Dear colleague,

Two points of a wafer whose temperatures differ by $dT$ end up, late in a logarithmic nitridation, with thicknesses that differ by
\begin{equation}
dx=\frac{L\,E}{k_B T^{2}}\,dT ,
\label{result}
\end{equation}
to first order in $dT$. The growth time does not appear. The same law makes the late thickness, at a fixed time, a straight line in $1/T$.

\section*{Growth law and conventions}

Let $x(t)$ be the nitride thickness at one point of the wafer. The growth law is
\begin{equation}
\frac{dx}{dt}=v_0(T)\,e^{-x/L},
\qquad
v_0(T)=v_A\,e^{-E/(k_BT)} .
\label{law}
\end{equation}
Here $v_0$ is the growth rate at zero thickness, $L$ is the thickness over which the rate falls by a factor $e$, and $E>0$ is the activation energy per particle. The quantities $L$, $E$ and $v_A$ are the same at every point and at every temperature considered. Each point keeps its own temperature during the growth, and temperatures in formulas are absolute. The symbol $\ln$ is the natural logarithm.

For two points I write $T_c$ for the cooler and $T_h$ for the hotter temperature. Then $dT=T_h-T_c$, and $T=(T_c+T_h)/2$ is the midpoint. A positive $dx$ means that the hotter point carries the thicker film.

\section*{First derivation: solve for the thickness, then differentiate}

Take a bare surface, $x(0)=0$. Separating the variables in \eqref{law} and integrating from the start of growth gives
\begin{equation}
\int_0^{x}e^{x'/L}\,dx'=v_0t
\quad\Longrightarrow\quad
L\left(e^{x/L}-1\right)=v_0t .
\end{equation}
With the dimensionless time $\theta=v_0t/L$ the thickness is
\begin{equation}
x=L\ln(1+\theta)=L\ln\theta+L\ln\!\left(1+\frac1\theta\right).
\label{full}
\end{equation}
For positive $y$ one has $0<\ln(1+y)<y$. The last term of \eqref{full} therefore lies between $0$ and $L/\theta$, and it vanishes as $\theta$ grows. Late growth means $\theta\gg1$, and there
\begin{equation}
x\simeq L\ln\frac{v_0t}{L}
= L\ln\frac{v_At}{L}-\frac{L\,E}{k_B}\,\frac1T .
\label{late}
\end{equation}
At fixed $t$ this is linear in $1/T$, with slope $-LE/k_B$. Time enters through the intercept alone: a longer run lifts the whole line without turning it.

Differentiating \eqref{late} at fixed time gives
\begin{equation}
\left(\frac{\partial x}{\partial T}\right)_{t}\simeq\frac{L\,E}{k_BT^{2}} .
\label{slope}
\end{equation}
A small remainder in a function does not by itself guarantee a small remainder in its derivative, so I also differentiate the full solution. Since $\partial\theta/\partial T=\theta E/(k_BT^2)$,
\begin{equation}
\left(\frac{\partial x}{\partial T}\right)_{t}
=\frac{L}{1+\theta}\,\frac{\partial\theta}{\partial T}
=\frac{L\,E}{k_BT^{2}}\,\frac{\theta}{1+\theta}
=\frac{L\,E}{k_BT^{2}}\left(1-e^{-x/L}\right).
\label{fullslope}
\end{equation}
The last step uses $1+\theta=e^{x/L}$. The factor in parentheses starts at $0$ on the bare surface and tends to $1$ once the film is several $L$ thick. This confirms \eqref{slope}, and multiplication by $dT$ gives \eqref{result}.

\section*{Second derivation: use the cooler film as the clock}

This route never solves for the thickness as a function of time. It follows the gap between two films grown side by side. I let both rates carry a common factor $g(t)$, such as a model might use for a varying supply of NH$_3$, and require $g(t)\ge g_{\min}>0$:
\begin{equation}
\frac{dx_c}{dt}=g(t)\,v_0(T_c)\,e^{-x_c/L},
\qquad
\frac{dx_h}{dt}=g(t)\,v_0(T_h)\,e^{-x_h/L}.
\end{equation}
The film at the cooler point thickens steadily, so $x_c$ can replace $t$ as the independent variable. Dividing the two equations removes $g(t)$ and $dt$ together. With the gap $\delta=x_h-x_c$ and the rate ratio
\begin{equation}
r=\frac{v_0(T_h)}{v_0(T_c)}
=\exp\!\left[\frac{E}{k_B}\left(\frac1{T_c}-\frac1{T_h}\right)\right],
\label{ratio}
\end{equation}
the division gives
\begin{equation}
\frac{dx_h}{dx_c}=r\,e^{-\delta/L}
\quad\Longrightarrow\quad
\frac{d\delta}{dx_c}=r\,e^{-\delta/L}-1 .
\label{gapeq}
\end{equation}
The right-hand side is positive for $\delta<L\ln r$ and negative for $\delta>L\ln r$. A gap that is too small grows, and a gap that is too large shrinks. In physical terms, the hotter point has the larger rate prefactor, but its thicker film slows it down. The gap settles where the two effects cancel.

To see how it settles, set $w=e^{\delta/L}$. Equation \eqref{gapeq} becomes linear:
\begin{equation}
\frac{dw}{dx_c}=\frac{w}{L}\left(\frac rw-1\right)=\frac{r-w}{L}.
\end{equation}
If growth starts with thickness $x_{c0}$ at the cooler point and with $w=w_0$, the solution is
\begin{equation}
w=r+(w_0-r)\,e^{-(x_c-x_{c0})/L}.
\label{wgeneral}
\end{equation}
Two bare points have $x_{c0}=0$ and $w_0=1$, so that
\begin{equation}
\delta=L\ln\!\left[r-(r-1)\,e^{-x_c/L}\right].
\label{gap}
\end{equation}

The exponential in \eqref{wgeneral} dies out if $x_c$ grows without bound, and it does. Suppose that $x_c$ stayed below some value $X$ for all time. Its rate would then never fall below $g_{\min}v_0(T_c)e^{-X/L}$, a positive constant, and $x_c$ would pass $X$ after a finite time. This contradicts the supposition. Hence the late gap is
\begin{equation}
\delta\to L\ln r
=\frac{L\,E}{k_B}\left(\frac1{T_c}-\frac1{T_h}\right).
\label{lategap}
\end{equation}

The linearity in $1/T$ follows at once. Equation \eqref{lategap} holds for any pair of temperatures, so choose one point at a reference temperature $T_r$ and compare every other point with it:
\begin{equation}
x(T)\simeq x(T_r)-\frac{L\,E}{k_B}\left(\frac1T-\frac1{T_r}\right).
\end{equation}
The slope is again $-LE/k_B$, and it is the same at every late time. For a small temperature difference, insert $T_c=T-dT/2$ and $T_h=T+dT/2$:
\begin{equation}
\frac1{T_c}-\frac1{T_h}=\frac{dT}{T^{2}-dT^{2}/4}
=\frac{dT}{T^{2}}\,\frac{1}{1-\left(dT/2T\right)^{2}} .
\label{mid}
\end{equation}
The correction to $dT/T^2$ is of relative order $(dT/2T)^2$. To first order in $dT$, \eqref{lategap} is therefore \eqref{result}.

\section*{What each route assumes}

Both routes assume the exponential law \eqref{law}, an Arrhenius prefactor, and a single constant $L$. They also assume that each point holds its temperature throughout the growth.

The first route assumes in addition:
\begin{itemize}
\item a bare surface at $t=0$;
\item a prefactor $v_0$ that does not vary with time;
\item late growth, $\theta\gg1$;
\item a temperature difference small enough for a first derivative.
\end{itemize}
In return it gives the absolute thickness, including the intercept of the line in $1/T$.

The second route assumes in addition:
\begin{itemize}
\item that any variation of the rates with time is a common factor, with the positive lower bound stated above;
\item late growth, in the sense that $|w_0-r|\,e^{-(x_c-x_{c0})/L}\ll|r-1|$.
\end{itemize}
It allows films already present at the start, even unequal ones, because \eqref{wgeneral} forgets $w_0$. It also allows a finite temperature difference up to \eqref{lategap}, and uses a small $dT$ in the last step alone. It gives differences of thickness and leaves the intercept open.

The constancy of $L$ carries the independence of time. To see this, let $L$ depend on temperature and differentiate $x=L\ln(v_0t/L)$ again:
\begin{equation}
\left(\frac{\partial x}{\partial T}\right)_{t}
=\frac{L\,E}{k_BT^{2}}+\frac{dL}{dT}\left(\ln\frac{v_0t}{L}-1\right).
\label{varL}
\end{equation}
The second term grows with $\ln t$. Within this extended model, a plot of the thickness gap against $\ln t$ has the slope $(dL/dT)\,dT$ to first order. A flat plot at late times is thus the signature of a constant $L$.

\section*{Your wafer: a 5 K spread at 1100 $^{\circ}$C}

I take the spread as the hottest minus the coolest temperature, centred on the set point, which is 1373.15 K. For the film I use a model with assumed parameters: $L=$ 0.3 nm, $E=$ 1 eV and $v_A=$ 0.5 mm/s. The numbers below belong to this model and are not measured properties of a nitride.

Equation \eqref{slope} gives a sensitivity of 1.85 pm per kelvin. The full spread therefore produces
\begin{center}
$dx=$ 9.23 pm.
\end{center}
The prefactor $v_A$ does not enter this value. It does enter the thickness itself, which \eqref{late} puts at 2.99 nm after 60 s. At that time the remainder dropped from \eqref{full} is less than one hundredth of $dx$, so the run is late enough for the formula. Solving the full law separately at the two extreme temperatures and subtracting gives 9.23 pm.

The approach to the late gap follows from \eqref{gap}. For two points that start bare, the model gives:
\begin{center}
\begin{tabular}{cccc}
$x_c/L$ & $x_c$ (nm) & gap $\delta$ (pm) & $\delta/(L\ln r)$\\
\hline
1 & 0.30 & 5.87 & 0.6357\\
2 & 0.60 & 8.00 & 0.8665\\
4 & 1.2 & 9.07 & 0.9820\\
8 & 2.4 & 9.23 & 0.9997
\end{tabular}
\end{center}
The gap builds up while the first few $L$ of nitride grow. Further growth then adds nearly equal thickness at both points.

All three curves run into the same late gap, $L\ln r=$ 9.23 pm, whether they start above or below it. They show $\delta$ from \eqref{wgeneral} against the thickness added at the cooler point, for initial gaps of $2L\ln r$, zero and $-L\ln r$. The spread of 5 K centred on 1100 $^{\circ}$C, $L=$ 0.3 nm and $E=$ 1 eV are held fixed.

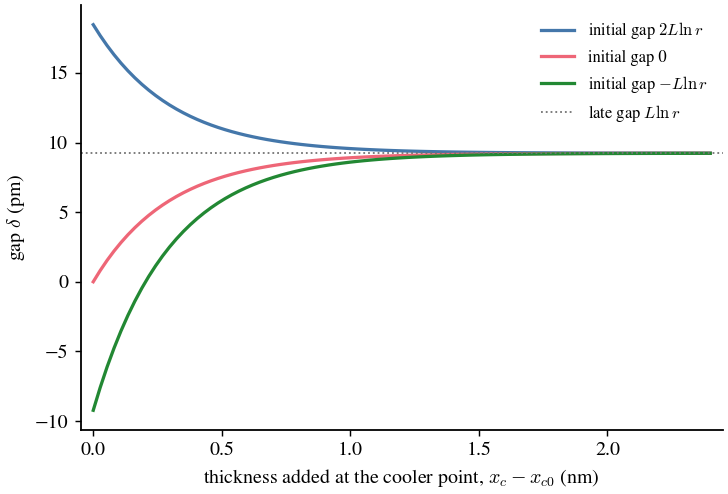

A constant gap on a thickening film means a falling relative non-uniformity. From \eqref{result} and \eqref{late},
\begin{equation}
\frac{dx}{x}\simeq\frac{E\,dT}{k_BT^{2}\,\ln(v_0t/L)} .
\end{equation}
In the model this is 0.309 \% after 60 s and 0.251 \% after ten times as long. The absolute difference in thickness stays the same.

The temperature spread can also be read as a spread in time. With a constant prefactor and a bare start, \eqref{full} contains temperature and time through the product $v_0t$ alone. The coolest point therefore reaches at time $rt$ the thickness that the hottest point has at time $t$. For $t=$ 60 s the model delay is
\begin{center}
$(r-1)\,t=$ 1.88 s.
\end{center}

You can obtain $dx$ from your own data without knowing $v_A$. Plot late thicknesses against $\ln t$ at one temperature: by \eqref{late} the slope is $L$. Then plot late thicknesses at one common time against $1/T$: the slope is $-LE/k_B$. The magnitude of this second slope, multiplied by $dT/T^2$, is the thickness difference across the wafer. The ratio of the two magnitudes is $E/k_B$, which gives the activation energy separately.